Student: With localised orbitals the MP2 amplitudes are coupled through the Fock matrix, so there is no denominator to divide by. How can a formula for 1/D help?

Lecturer: The denominator becomes an operator. Take a closed-shell Hartree–Fock reference with real orthonormal orbitals, and let all pairs share one virtual space. Call the occupied block of the Fock matrix f, with indices i, j, k, and the virtual block F, with indices a, b, c. The block between them vanishes. With the two-electron integrals K(ij,ab) = (ia|jb) in charge-cloud notation, the amplitudes obey D̂T = −K, where

(D̂T)(ij,ab) = Σ_c [F_ac T(ij,cb) + F_bc T(ij,ac)] − Σ_k [f_ik T(kj,ab) + f_jk T(ik,ab)].

The four terms are symmetric and act on different indices, so they commute. Each eigenvalue D is a sum of two virtual orbital energies minus two occupied ones. Assume a positive gap g between the highest occupied and lowest virtual levels. Then D > 0, so D̂⁻¹ = ∫₀^∞ exp(−D̂t) dt, and n points t_q with weights w_q give

T ≈ −Σ_q w_q exp(−D̂t_q) K.   (1)

The exponential factorises into exp(+f t_q) on each occupied index and exp(−F t_q) on each virtual index, which leaves no equation to iterate.

Student: Those are full exponents. Why would anyone transform the orbitals with half of them?

Lecturer: To get the energy. Write ⟨ , ⟩ for the sum of products over all indices, and define (PT)(ij,ab) = 2T(ij,ab) − T(ij,ba), so that E = ⟨K,PT⟩. The swap of a and b commutes with D̂, so half the exponential can go to each side:

E ≈ −Σ_q w_q ⟨K(t_q), PK(t_q)⟩,   K(t) = exp(−D̂t/2) K.   (2)

K(t) is the same integral taken over occupied orbitals transformed by exp(+f t/2) and virtual orbitals transformed by exp(−F t/2).

For (T), hold the converged singles and doubles fixed. The triples obey D̂₃T₃ = −Y, where Y is the connected source built from doubles and integrals, and D̂₃ has three F terms and three f terms. The correction is ⟨Z,T₃⟩, with a fixed tensor Z that includes the singles term. The same splitting gives −Σ_q w_q ⟨Z(t_q),Y(t_q)⟩, with half exponents on all six open indices.

Student: Surely the number of points depends on the whole spectrum.

Lecturer: Count dimensions first. Both t_q and w_q are inverse energies. The energy zero drops out, because occupied and virtual indices come in equal numbers with opposite signs. Let B_o be the width of the correlated occupied spectrum, B_v that of the virtual spectrum, and B = B_o + B_v. The doubles denominators lie between D_min = 2g and D_max = 2(g + B), which form one dimensionless ratio:

R = D_max/D_min = 1 + B/g.   (3)

The triples denominators lie between 3g and 3(g + B), so they have the same R. Put x = D/D_min, t_q = τ_q/D_min and w_q = ω_q/D_min. The task is now to fit 1/x on [1,R]. By the Braess–Hackbusch theorem, for R > 1 the minimax sum has positive ω_q and τ_q and satisfies

|1/x − Σ_q ω_q exp(−τ_q x)| ≤ ε = 16 exp(−π²n/ln(8R)).   (4)

Multiplying all orbital energies by one factor rescales the points and weights and leaves this bound unchanged.

Student: But (4) bounds a function, and I care about an energy.

Lecturer: P has eigenvalues 1 and 3. Expanding K in the common eigenvectors of P and D̂ therefore gives E = −Σ_m s_m/D_m with all s_m ≥ 0. Each 1/D_m is in error by at most ε/D_min. With S = Σ_m s_m and the weighted harmonic mean D_h = S/|E|,

|ΔE| ≤ εS/D_min,   |ΔE/E| ≤ εD_h/D_min ≤ εR.   (5)

The relative bound is ε when the weight sits at D_min and εR when it sits at D_max. For (T), the Cauchy–Schwarz inequality gives |ΔE| ≤ ε‖Z‖‖Y‖/(3g).

Solve (4) for n, either with a tolerance ε₀ on 1/x or with ε = η/R, which guarantees a relative MP2 error η:

n_abs = ln(8R) ln(16/ε₀)/π²,   n_rel = ln(8R) ln(16R/η)/π².   (6)

Rounded up, these are sufficient numbers of points.

Student: Why a logarithm? Doubling R about doubles the interval.

Lecturer: Look at the energy integrand, Σ_m s_m exp(−D_m t). For t ≪ 1/D_max it is S(1 − D̄t + …), with D̄ the weighted arithmetic mean of the denominators. At large t it is

s₁ exp(−D₁t) [1 + (s₂/s₁) exp(−(D₂ − D₁)t) + …],

where D₁ < D₂ are the lowest distinct denominators with nonzero total weights s₁ and s₂. Each term switches off near t = 1/D_m, so the crossovers fill the window from 1/D_max to 1/D_min. In the variable y = ln t,

exp(−Dt) dt = (1/D) G(y + ln D) dy,   G(z) = exp(z − eᶻ).

Every denominator contributes the same shape, shifted along y. The shifts span a length ln R.

Student: Then take the limits of (6), starting with a loose tolerance.

Lecturer: Write n_abs = n₀[1 + ln(1/ε₀)/ln 16], with n₀ = ln 16 · ln(8R)/π². Below n₀ points the bound exceeds 1, an error that the empty sum already achieves. The constant term dominates for ε₀ above 1/16, and the logarithm dominates below it. Each further decimal digit costs ln 10 · ln(8R)/π² points.

In R, the factor ln 8 + ln R crosses over at R = 8 from a constant to logarithmic growth. Each doubling of R raises n_abs by ln 2 · ln(16/ε₀)/π² points.

The relative count has a second crossover. For η = ε₀,

n_rel = n_abs [1 + ln R/ln(16/η)],

and the correction equals the leading term at R = 16/η. Far beyond that,

n_rel = (ln R/π)² [1 + (ln 8 + ln(16/η))/ln R + …].

A closing gap, with R ≈ B/g, thus makes n_rel grow as the square of ln(B/g).

Student: The opposite limit looks wrong. For a wide gap R tends to 1 and one exponential fits perfectly, yet (4) stays finite.

Lecturer: It is an upper bound, and there we can beat it. Put x = x₀(1 + δ), with x₀ = (1 + R)/2, so that |δ| ≤ (R − 1)/(R + 1) = B/(2g + B). Then

1/x = (1/x₀) ∫₀^∞ exp(−u) exp(−δu) du.

The n-point Gauss–Laguerre rule turns this into a sum of n exponentials in x, and it integrates polynomials of degree below 2n without error. Its nodes are the zeros of the monic Laguerre polynomial p = uⁿ − n²uⁿ⁻¹ + …. With the weight exp(−u), the integral of p² is (n!)² and that of up² is (2n + 1)(n!)², while the rule gives zero for both.

Now u²ⁿ differs from p², and u²ⁿ⁺¹ from (u + 2n²)p², by a polynomial of degree below 2n. The rule therefore misses these two powers by (n!)² and (2n² + 2n + 1)(n!)². Expanding exp(−δu) gives

1/x − sum = [(n!)²/(2n)!] (δ²ⁿ/x₀) [1 − (2n² + 2n + 1)δ/(2n + 1) + …].   (7)

The minimax error is no larger than the maximum error of this rule, so it vanishes at least as fast as (B/2g)²ⁿ. The correction in (7) rivals the leading term when |δ| is of order 1/n. For n = 2, the unexpanded error at x = 1 lies below (4) at R = 2 and overtakes it at R = 3.62.

Student: And when the basis grows without limit? At fixed n, R tends to infinity and (4) tends to 16. That looks like a collapse.

Lecturer: The error itself saturates. Use the fit made for the interval up to R* = exp(π√n)/8, whose error there is at most 16 exp(−π√n). The sum is positive and decreasing, so for x > R* both it and 1/x lie between zero and 1/R* + 16 exp(−π√n). Hence

|1/x − sum| ≤ 24 exp(−π√n) for all x ≥ 1.   (8)

The crossover lies near R*, where (4) and (8) differ by a factor 3/2. Below it the better bound is exponential in n, and far above it the better bound is exponential in √n. The saturation concerns the absolute error: the factor D_h/D_min in (5) remains.

Student: In an all-electron calculation I would blame the deep core level for a large R.

Lecturer: It competes with the top of the virtual spectrum. Expanding (3) on either side gives

ln R = ln(1 + B_o/g) + B_v/(g + B_o) + …   for B_v ≪ g + B_o,

ln R = ln(B_v/g) + (g + B_o)/B_v + …   for B_v ≫ g + B_o.

The crossover is at B_v = g + B_o. Above it, the occupied width enters through the correction term, and the virtual width sets the leading logarithm.

Student: You have not expanded in the off-diagonal Fock elements, which caused the coupling in the first place.

Lecturer: Take two equivalent localised core orbitals, uncoupled from the other occupied orbitals, with diagonal element e and coupling b > 0. In this block exp(f t/2) has diagonal elements exp(et/2) cosh(bt/2) and off-diagonal elements exp(et/2) sinh(bt/2). Each orbital acquires its partner in the ratio

tanh(bt/2) = bt/2 − (bt)³/24 + …   for bt ≪ 1,

tanh(bt/2) = 1 − 2 exp(−bt) + …   for bt ≫ 1.

The transformed orbital is local at short t and spreads over both atoms beyond t = 2/b.

To see the effect on the amplitudes, let one index lie in this block and the other three be canonical, with denominator D₀ at b = 0. The diagonal element of D̂⁻¹ is

∫₀^∞ exp(−D₀t) cosh(bt) dt = D₀/(D₀² − b²) = (1/D₀)(1 + b²/D₀² + …).

The expansion parameter is b/D₀. The pole at b = D₀ cannot be reached while the gap is open, because D₀ − b ≥ 2g.

Student: Give me numbers for all-electron N₂ in a core-valence basis.

Lecturer: Take a model of that process gas in which every level is assumed, so the results belong to the model. Put the lowest core level at −430 eV, the lowest valence level at −40 eV, the highest occupied level at −16 eV and the lowest virtual level at 4 eV. Assume a top virtual level of 3000 eV for the core-valence basis, 300 eV for a valence basis and 30000 eV for a basis with much tighter functions. Assume a core coupling b = 0.05 eV.

In the core-valence basis, g = 20 eV, D_min = 40 eV and D_max = 6860 eV, so R = 171.5. The window in t runs from 1.46 × 10⁻⁴ to 0.0250 eV⁻¹. For the triples both ends, and all points and weights, are multiplied by 2/3. With ε₀ = η = 10⁻⁶, rounding up (6) gives these counts:

Frozen core, valence basis: R = 17.0, n_abs = 9, n_rel = 10.
All electrons, valence basis: R = 36.5, n_abs = 10, n_rel = 12.
Frozen core, core-valence basis: R = 152.0, n_abs = 12, n_rel = 16.
All electrons, core-valence basis: R = 171.5, n_abs = 13, n_rel = 16.
All electrons, tighter basis: R = 1521.5, n_abs = 16, n_rel = 23.

Student: On which side of each crossover is the all-electron core-valence case?

Lecturer: Its R is above 8 and below 16/η, so it is in the single-logarithm regime, with ln R/ln(16/η) = 0.310. Here n₀ = 2.03, a further digit costs 1.69 points, and a doubling of R raises n_abs by 1.16 points.

With 13 points, (4) gives ε = 3.10 × 10⁻⁷, and (5) limits the relative MP2 error to 5.31 × 10⁻⁵. For that n, R* = 1.04 × 10⁴ lies above R, so the saturation has not set in.

The virtual width, B_v = 2996 eV, exceeds g + B_o = 434 eV. Before rounding, correlating the core in this basis adds 0.203 to n_abs, whereas going from the valence to the core-valence basis with all electrons correlated adds 2.60. In this model the tight functions cost more points than the core level does.

The count n_abs rises as a straight line in ln R, while n_rel bends upward and reaches twice n_abs at R = 16/η. The curves are (6) before rounding, with ε₀ = η = 10⁻⁶, and the symbols are the rounded-up counts of the five model cases. All five lie far below that crossover, and the two in the core-valence basis, with and without a frozen core, nearly coincide in R.

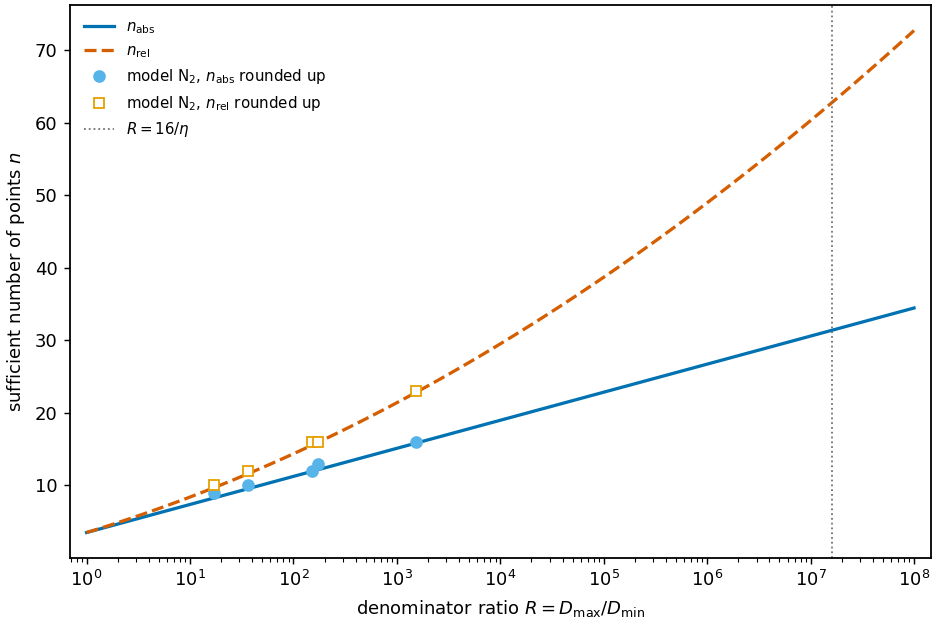

Finally, the smallest D₀ with one core hole is 454 eV. Its integrand decays on the scale 1/D₀ = 0.00220 eV⁻¹, far short of the delocalisation crossover at 2/b = 40 eV⁻¹. At t = 1/D₀ the admixture of the other atom's core orbital is 5.51 × 10⁻⁵, and the relative correction b²/D₀² to the diagonal element is 1.21 × 10⁻⁸.